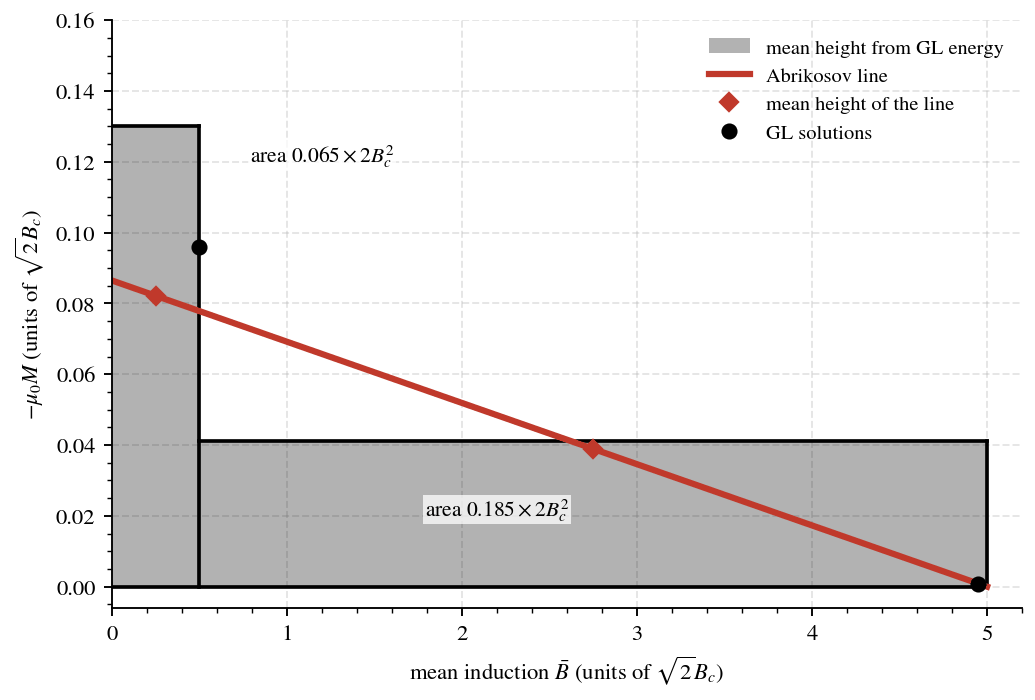

**Exercise**

The figure concerns the equilibrium magnetization $M$ of an isotropic, pinning-free superconductor with Ginzburg-Landau parameter $\kappa=5$, treated in mean-field Ginzburg-Landau (GL) theory with a triangular vortex lattice. $B_c$ is the thermodynamic critical field, and the upper critical field $B_{c2}$ lies at 5 on the horizontal axis. The full magnetization curve isn't drawn. You have two points on it (black) and its mean height over two intervals (tops of the grey rectangles).

The red line is Abrikosov's result for inductions just below $B_{c2}$, extended here to $\bar B=0$.

Let $f$ be the mean free-energy density, so that the applied field is $H=\partial f/\partial\bar B$.

1. What fraction of the condensation energy does the extended red line miss, and how is the missing part shared between the two intervals?
2. Could the true curve run straight from the left black point to $B_{c2}$?
3. Assume that $-\mu_0M$ is a convex function of $\bar B$ (it never lies above its chords). What is the tightest lower bound that the left interval sets on the lower critical field $H_{c1}$, at which vortices first become favourable? Compare it with the value suggested by the red line.

**Solution**

**1. Areas are energies.** Since $-M=H-\bar B/\mu_0$,

$$\int(-\mu_0M)\,d\bar B=\mu_0\,\Delta\!\left(f-\frac{\bar B^2}{2\mu_0}\right).$$

From the vortex-free state to $B_{c2}$, this is $\mu_0$ times the whole condensation energy density, or $B_c^2/2=0.25\times2B_c^2$. The two printed areas indeed add up to 0.250.

The red line starts at about 0.0865, so its triangle has area $\tfrac12\times5\times0.0865=0.216$. It misses 0.034, about 14% of the condensation energy.

In the left interval, the red diamond gives the line's mean height, 0.082. The missing area there is $(0.130-0.082)\times0.5=0.024$, which leaves 0.010 for the right interval. About 70% of the shortfall therefore sits in the lowest tenth of the induction range. Over the other nine tenths the line has nearly the right mean, although this alone doesn't make it accurate at each point.

**2. No.** A straight descent from 0.096 to zero would have a mean height of 0.048. The right rectangle reaches only 0.041. The curve must therefore run below that chord over at least part of the interval, even though its mean is slightly above that of the red line. It has to fall faster at first and flatten later.

This fits the physics. Just below $B_{c2}$, the superconducting density is small everywhere and grows in a nearly fixed spatial pattern, in proportion to $B_{c2}-\bar B$. That gives a straight line. Far below $B_{c2}$, the density saturates between the cores and the pattern changes, so there is no reason for the same slope to persist.

**3. A bound from one point and one area.** As $\bar B\to0$ in the vortex state, $-\mu_0M\to\mu_0H_{c1}$. The curve's left-hand end is thus the quantity we want.

A convex curve lies on or below the chord joining its ends, so its mean can't exceed the average of the end heights:

$$0.130\le\tfrac12\left(\frac{\mu_0H_{c1}}{\sqrt2B_c}+0.096\right).$$

Hence

$$\mu_0H_{c1}\ge(2\times0.130-0.096)\sqrt2B_c=0.164\,\sqrt2B_c\approx0.23\,B_c .$$

Equality would require a straight segment across the left interval. The red line's intercept, 0.0865, is too low by a factor of at least 1.9.

The textbook large-$\kappa$ estimate, $\mu_0H_{c1}\simeq\sqrt2B_c(\ln\kappa+0.5)/(2\kappa)$, gives $0.21\,\sqrt2B_c$ at $\kappa=5$. It respects the bound, though $\kappa=5$ is only moderately large.

The convexity assumption matters. If we knew only that the curve never rises with $\bar B$, the rectangle would guarantee no more than 0.130. Neither argument fixes $H_{c1}$ itself: a taller, narrower rise near $\bar B=0$ could enclose the same area.